**Inferring the CuCl window from three equilibrated baths**

Dear colleague,

Your bath contains 0.8 M free cupric ion and 10 ppm free chloride, where 1 ppm means 1 mg/L. Whether solid CuCl has a potential window on copper there depends on two constants, which can be inferred from equilibrated samples.

**The data**

Three vessels at 298 K hold copper metal, solid CuCl and solution in mutual equilibrium, with oxygen excluded. The readings below are made for this exercise and rounded as data are.

| Free Cu²⁺ (mmol/L) | Free Cu⁺ (mmol/L) | Free Cl⁻ (mg/L) |
|---:|---:|---:|
| 200 | 0.41 | 15.7 |
| 400 | 0.56 | 11.3 |
| 800 | 0.84 | 7.6 |

The errors are independent. Their standard deviations, rounding included, are $\sigma_u=$ 0.04 in the natural logarithm of each Cu⁺ reading and $\sigma_s=$ 0.03 in that of each Cl⁻ reading. The cupric concentrations and the temperature are taken as exact.

**Problem.** Infer the two equilibrium constants, then find the window of your bath and its standard error.

**The model**

Brackets denote free concentrations divided by 1 mol/L. Activity coefficients are assumed to be the same in all three vessels and in your bath, so they are absorbed into the constants

$$K=\frac{[\mathrm{Cu^{2+}}]}{[\mathrm{Cu^+}]^2},\qquad K_{sp}=[\mathrm{Cu^+}][\mathrm{Cl^-}].$$

The first holds in equilibrium with copper metal, the second in equilibrium with solid CuCl.

Let $\theta=RT/F$, and let $E_{10}$ and $E_{21}$ be the formal reduction potentials of Cu⁺/Cu and Cu²⁺/Cu⁺. Solid CuCl fixes $[\mathrm{Cu^+}]=K_{sp}/[\mathrm{Cl^-}]$, so the Nernst equation gives its two boundaries:

$$E_{\rm CuCl/Cu}=E_{10}+\theta\ln\frac{K_{sp}}{[\mathrm{Cl^-}]},$$

$$E_{\rm Cu^{2+}/CuCl}=E_{21}+\theta\ln\frac{[\mathrm{Cu^{2+}}][\mathrm{Cl^-}]}{K_{sp}}.$$

Below the first, CuCl is reduced to metal; above the second, it is oxidised to Cu²⁺. When Cu, Cu⁺ and Cu²⁺ are in equilibrium, the two copper couples have equal potentials, which requires $E_{21}-E_{10}=-\theta\ln K$. Subtracting the boundaries gives the window width

$$W=\theta\ln\frac{[\mathrm{Cu^{2+}}][\mathrm{Cl^-}]^2}{K K_{sp}^2}.$$

It is positive when $[\mathrm{Cl^-}]$ exceeds

$$[\mathrm{Cl^-}]^*=K_{sp}\sqrt{K/[\mathrm{Cu^{2+}}]}.$$

In each vessel both solids coexist, so $W=0$ and the chloride reading is this threshold.

**The inversion**

Write $x_i,v_i,y_i$ for the scaled Cu²⁺, Cu⁺ and Cl⁻ concentrations in vessel $i$. The model is linear in $\ln K$ and $\ln K_{sp}$:

$$\ln v_i-\tfrac12\ln x_i=-\tfrac12\ln K,$$

$$\ln y_i+\tfrac12\ln x_i=\ln K_{sp}+\tfrac12\ln K.$$

The two right-hand sides can be varied independently, so weighted least squares sets each equal to the mean of its left-hand side. With $n=3$ vessels,

$$\ln K=\frac1n\sum_i\ln\frac{x_i}{v_i^2},\qquad \ln K_{sp}=\frac1n\sum_i\ln(v_iy_i).$$

A chlorine mass of 35.45 amu converts the chloride readings to molar concentrations. The results are $K=$ 1.20 × 10⁶ and $K_{sp}=$ 1.80 × 10⁻⁷. The weighted sum of squared residuals is 2.53, below the 4 degrees of freedom left by six readings and two parameters.

**How the errors carry through**

A Cu⁺ error $\delta_i$ in $\ln v_i$ shifts $\ln K$ by $-2\delta_i/n$ and $\ln K_{sp}$ by $+\delta_i/n$. A Cl⁻ error shifts $\ln K_{sp}$ alone. Summing over independent readings gives

$$\operatorname{var}(\ln K)=\frac{4\sigma_u^2}{n},\qquad \operatorname{var}(\ln K_{sp})=\frac{\sigma_u^2+\sigma_s^2}{n},$$

$$\operatorname{cov}(\ln K,\ln K_{sp})=-\frac{2\sigma_u^2}{n}.$$

The standard errors are 0.0462 in $\ln K$ and 0.0289 in $\ln K_{sp}$, with correlation coefficient −0.800.

The threshold contains $\ln K_{sp}+\frac12\ln K$, in which the Cu⁺ errors cancel:

$$\operatorname{var}(\ln[\mathrm{Cl^-}]^*)=\frac{\sigma_u^2+\sigma_s^2}{n}+\frac{\sigma_u^2}{n}-\frac{2\sigma_u^2}{n}=\frac{\sigma_s^2}{n}.$$

Since $W=2\theta\ln([\mathrm{Cl^-}]/[\mathrm{Cl^-}]^*)$, its standard error at specified bath concentrations is $\sigma_W=2\theta\sigma_s/\sqrt n$. Dropping the covariance would multiply this error by $\sqrt{1+2\sigma_u^2/\sigma_s^2}=$ 2.13.

**Your bath**

At 0.8 M cupric ion the inferred threshold is 7.81 ppm chloride. At 10 ppm the window is therefore open, with

$$W=$$ 12.7 mV and $\sigma_W=$ 0.89 mV.

The width exceeds ten standard errors. At the same free chloride, setting $W=0$ gives a cupric threshold $[\mathrm{Cu^{2+}}]^*=KK_{sp}^2/[\mathrm{Cl^-}]^2$, or 0.488 M. Diluting the cupric ion below that concentration while holding chloride fixed closes the window.

Free chloride is plotted against free cupric ion at 298 K, with the fitted threshold $W=0$ as the curve; CuCl has a window above it. The three vessels lie close to the curve and your bath lies above it. Dilution at fixed chloride moves the bath left along the horizontal line, which meets the threshold at 488 mmol/L cupric ion.

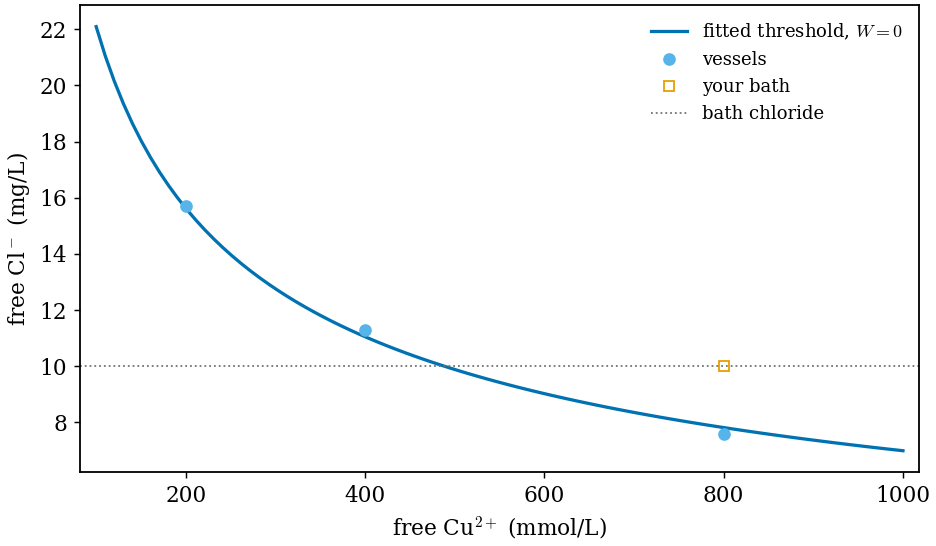

